\section{Response of the critical potting thickness to changes in the cure}

A layer of epoxy--anhydride potting on a power module releases heat as it cures and conducts that heat to its faces. We speak of runaway when no steady balance between the two exists, and call the largest thickness that admits a balance the critical thickness. For a cure at $100\,^\circ$C, in which direction and by how much does this thickness move if we raise the temperature, add accelerator, add filler, change the activation energy, insulate one face, or cool the faces through a gas?

\subsection*{The criterion}

The potting is a laterally infinite slab $-L\le x\le L$ of thickness $D=2L$ and constant thermal conductivity $k$, in which heat moves by conduction. The module is unpowered, and both faces are held at the cure temperature $T_0$. The reaction is of zero order: the heat released per unit volume and time, $q(T)=H\exp(-E/RT)$, does not depend on conversion. Here $H$ is a constant prefactor, $E$ the molar activation energy and $R$ the gas constant. A steady temperature obeys
\begin{equation}
k\,\frac{\mathrm{d}^2T}{\mathrm{d}x^2}+H\mathrm{e}^{-E/RT}=0,\qquad T(\pm L)=T_0 .
\label{eq:heat}
\end{equation}
Define $q_0=q(T_0)$, $\varepsilon=RT_0/E$, the temperature scale $T_*=RT_0^2/E$, and the variables $\theta=(T-T_0)/T_*$ and $\xi=x/L$. Then $q=q_0\exp[\theta/(1+\varepsilon\theta)]$. All results below are taken in the limit of high activation energy, $\varepsilon\to0$ at fixed $\theta$, in which Eq.~\eqref{eq:heat} becomes
\begin{equation}
\theta''+\delta\,\mathrm{e}^{\theta}=0,\qquad
\delta=\frac{q_0L^2}{kT_*}=\frac{EHL^2\,\mathrm{e}^{-E/RT_0}}{kRT_0^2}.
\label{eq:fk}
\end{equation}
A solution is concave and symmetric about its maximum $\theta_m$, which the equal wall temperatures place at $\xi=0$. Therefore
\begin{equation}
\theta=\theta_m-2\ln\cosh(a\xi),\qquad 2a^2=\delta\,\mathrm{e}^{\theta_m},
\label{eq:profile}
\end{equation}
with $a>0$. The condition $\theta(1)=0$ gives $\theta_m=2\ln\cosh a$ and $\delta=2a^2/\cosh^2a$. This function vanishes at $a=0$ and at infinity, and has its maximum where $a\tanh a=1$, at $a_c=1.200$. A steady state thus exists for $\delta\le\delta_c=0.878$ and for no larger $\delta$. The critical thickness is
\begin{equation}
D_c=2\sqrt{\frac{\delta_c\,kT_*}{q_0}}
=2\sqrt{\frac{\delta_c\,kRT_0^2}{EH}}\;\exp\!\left(\frac{E}{2RT_0}\right).
\label{eq:Dc}
\end{equation}
The first form supplies the reasoning for each change. The heat flux through a face scales as $q_0L$ and the thermal resistance as $L/k$. Their product is a temperature rise, which has to be compared with $T_*$, the rise that multiplies the reaction rate by $\mathrm{e}$.

The reference is a model resin with the assumed values $k=0.2$ W/(m\,K), $E=70$ kJ/mol and $q_0=50$ kW/m$^3$ at $T_0=373.15$ K; all numbers below belong to this model. They give $\varepsilon=0.0443$, $T_*=16.5$ K and $D_c=15.2$ mm. At that thickness the midplane lies $1.19\,T_*=19.6$ K above the walls. Each change starts from this reference, and $D_c'$ denotes the new critical thickness.

\subsection*{Hotter walls}

Raise the wall temperature by $\Delta T=10$ K. The rate grows by about $\exp(\Delta T/T_*)$, while $T_*$ grows as $T_0^2$. By Eq.~\eqref{eq:Dc},
\begin{equation}
\frac{\partial\ln D_c}{\partial\ln T_0}=1-\frac{1}{2\varepsilon},
\end{equation}
so the rate dominates for $\varepsilon<1/2$ and the critical thickness falls. Keeping the rate alone predicts a factor $\exp(-\Delta T/2T_*)=0.739$. The calculation with $T_1=T_0+\Delta T$ gives
\begin{equation}
\frac{D_c'}{D_c}=\frac{T_1}{T_0}\exp\!\left[-\frac{E}{2R}\left(\frac1{T_0}-\frac1{T_1}\right)\right]=0.765.
\end{equation}
This exceeds the estimate because $T_*$ has grown and because the Arrhenius factor rises by less than $\exp(\Delta T/T_*)$.

\subsection*{More accelerator}

Double the accelerator concentration, assuming that $H$ is proportional to it and that $E$ and $k$ are unchanged. The temperature rise scales as $q_0L^2$, so twice the heat release is offset by a thickness smaller by $1/\sqrt2$. Equation~\eqref{eq:Dc} gives $D_c'=10.8$ mm.

Cooler walls restore the original critical thickness at the temperature $T_2$ that satisfies
\begin{equation}
\frac{T_2}{T_0}\exp\!\left[\frac{E}{2R}\left(\frac1{T_2}-\frac1{T_0}\right)\right]=\sqrt2 ,
\end{equation}
which lies 12.1 K below $T_0$. Equal critical thicknesses require equal values of $q_0/T_*$, so the rate at the new wall temperature is $(T_2/T_0)^2=0.936$ times the original rate. At fixed critical thickness, the added accelerator lowers the cure temperature without speeding up the reaction at the walls.

\subsection*{Inert filler}

Replace an assumed volume fraction $\phi=0.4$ of the resin by inert spheres with an assumed conductivity $\kappa k$, where $\kappa=10$. Treat the composite as homogeneous, with prefactor $(1-\phi)H$ and a conductivity $k'$ assumed to follow Maxwell's formula,
\begin{equation}
\frac{k'}{k}=\frac{\kappa+2+2\phi(\kappa-1)}{\kappa+2-\phi(\kappa-1)} .
\end{equation}
Dilution and better conduction both raise the critical thickness. The ratio $k'/k$ increases with $\kappa$, from $1$ at $\kappa=1$ to $(1+2\phi)/(1-\phi)$ as $\kappa\to\infty$. The gain must therefore lie between $(1-\phi)^{-1/2}=1.29$ and $\sqrt{1+2\phi}/(1-\phi)=2.24$. The calculation gives $k'/k=2.29$ and
\begin{equation}
\frac{D_c'}{D_c}=\sqrt{\frac{k'}{k(1-\phi)}}=1.95.
\end{equation}
At this loading, a further increase of the filler conductivity adds at most 15\,\% to the critical thickness.

\subsection*{Higher activation energy}

Multiply $E$ by $f=1.1$. The sign of the response depends on what is held fixed. If the resin is reformulated to keep $q_0$, the rate becomes more sensitive to self-heating: $T_*$ shrinks, and $D_c$ should fall by half the relative increase of $E$, to a factor of about 0.95. If $H$ is kept instead, $q_0$ drops by $\exp[-(f-1)/\varepsilon]$, which by itself would multiply $D_c$ by 3.09. Equation~\eqref{eq:Dc} gives
\begin{equation}
\left.\frac{D_c'}{D_c}\right|_{q_0}=\frac1{\sqrt f}=0.953,\qquad
\left.\frac{D_c'}{D_c}\right|_{H}=\frac{\mathrm{e}^{(f-1)/2\varepsilon}}{\sqrt f}=2.95.
\end{equation}

\subsection*{One insulated face}

Let one face be adiabatic while the other stays at $T_0$. The longest conduction path doubles, so the critical thickness should halve. The adiabatic face imposes $\theta'=0$, the condition that holds at the midplane of the symmetric slab. The layer is therefore described by Eq.~\eqref{eq:profile} on $0\le\xi\le1$, with $L$ now its whole thickness, and $D_c'=D_c/2=7.62$ mm.

\subsection*{Faces cooled through a gas}

Let both faces lose heat to a gas at $T_0$ with an assumed heat transfer coefficient $h=25$ W/(m$^2$\,K). The added resistance lets the faces warm to $\theta_w>0$, so the critical thickness should fall. The flux through a face carries away the heat released in half the slab, and the interior is hotter than the face. Hence $hT_*\theta_w\ge q_0L\,\mathrm{e}^{\theta_w}$. Since $\theta_w\mathrm{e}^{-\theta_w}\le1/\mathrm{e}$, we predict
\begin{equation}
D_c'\le\frac{2hT_*}{\mathrm{e}\,q_0}=6.08\ \mathrm{mm}.
\end{equation}

For the calculation, introduce the Biot number $\mathrm{Bi}=hL/k$. The boundary condition $-\theta'(1)=\mathrm{Bi}\,\theta(1)$, applied to Eq.~\eqref{eq:profile}, gives
\begin{equation}
\theta_w=\frac{2a\tanh a}{\mathrm{Bi}},\qquad
\delta=\frac{2a^2}{\cosh^2a}\,\mathrm{e}^{-\theta_w}.
\label{eq:robin}
\end{equation}
At fixed $\mathrm{Bi}$, $\delta$ reaches its maximum $\delta_{\max}$ where
\begin{equation}
\mathrm{Bi}=\frac{a\tanh a+a^2/\cosh^2a}{1-a\tanh a},\qquad 0<a<a_c .
\label{eq:fold}
\end{equation}
Both $\delta$ and $\mathrm{Bi}$ depend on $L$. Because $\delta$ is stationary in $a$ at the maximum, $\mathrm{d}\ln\delta_{\max}/\mathrm{d}\ln\mathrm{Bi}=\theta_w$, and Eq.~\eqref{eq:fold} makes $\theta_w<2$. Thus $\delta_{\max}$ grows more slowly with $L$ than $\delta\propto L^2$, and the two cross once. Eliminating $L$ gives $\mathrm{Bi}=h\sqrt{\delta\,T_*/kq_0}$, which we solve together with Eqs.~\eqref{eq:robin} and \eqref{eq:fold}. The root is $a=0.400$, with $\mathrm{Bi}=0.340$, $\theta_w=0.892$ and $D_c'=5.45$ mm, below the predicted bound.

The heat transfer coefficient $h$ is varied in the plot of $D_c'$, with $k$, $E$, $q_0$ and $T_0$ held at their reference values. Under weak cooling the critical thickness approaches the bound $2hT_*/(\mathrm{e}\,q_0)$, which does not contain $k$, and under strong cooling it levels off toward the fixed-wall value $D_c=15.2$ mm. The two limits cross at $h=63$ W/(m$^2$\,K), so the assumed $h=25$ W/(m$^2$\,K) lies on the side where transfer to the gas sets the tighter limit.

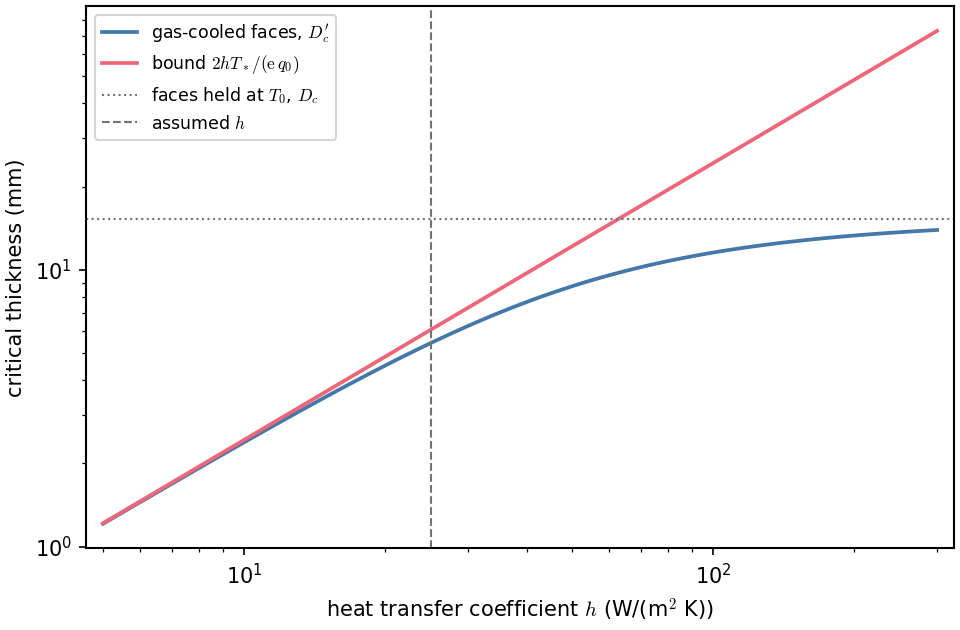

The responses to conductivity and heat release change as well. Differentiating $\delta=\delta_{\max}$ at fixed $E$ and $T_0$ gives
\begin{equation}
\mathrm{d}\ln D_c'=\frac{(1-\theta_w)\,\mathrm{d}\ln k+\theta_w\,\mathrm{d}\ln h-\mathrm{d}\ln H}{2-\theta_w}.
\end{equation}
The local exponent of $k$ is now 0.097 instead of $1/2$, that of $H$ is $-0.90$ instead of $-1/2$, and that of $h$ is 0.81. The gas-cooled layer responds less to the conductivity, and more to the heat release, than the layer between fixed-temperature walls.

\subsection*{The responses compared}

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Reasoned $D_c'/D_c$ & Calculated $D_c'/D_c$ & $D_c'$ (mm)\\
\hline
Walls hotter by 10 K & 0.739 & 0.765 & 11.7\\
Accelerator doubled & $1/\sqrt2$ & 0.707 & 10.8\\
Filler added & 1.29 to 2.24 & 1.95 & 29.8\\
$E$ raised at fixed $q_0$ & 0.95 & 0.953 & 14.5\\
$E$ raised at fixed $H$ & 3.09 & 2.95 & 44.9\\
One face insulated & $1/2$ & 0.500 & 7.62\\
Gas-cooled faces & at most 0.399 & 0.357 & 5.45\\
\hline
\end{tabular}
\end{center}

A layer 10 mm thick has a steady state in the reference cure and keeps one under each of the first five changes in the table. It runs away if one face is insulated or if both faces are cooled through the gas.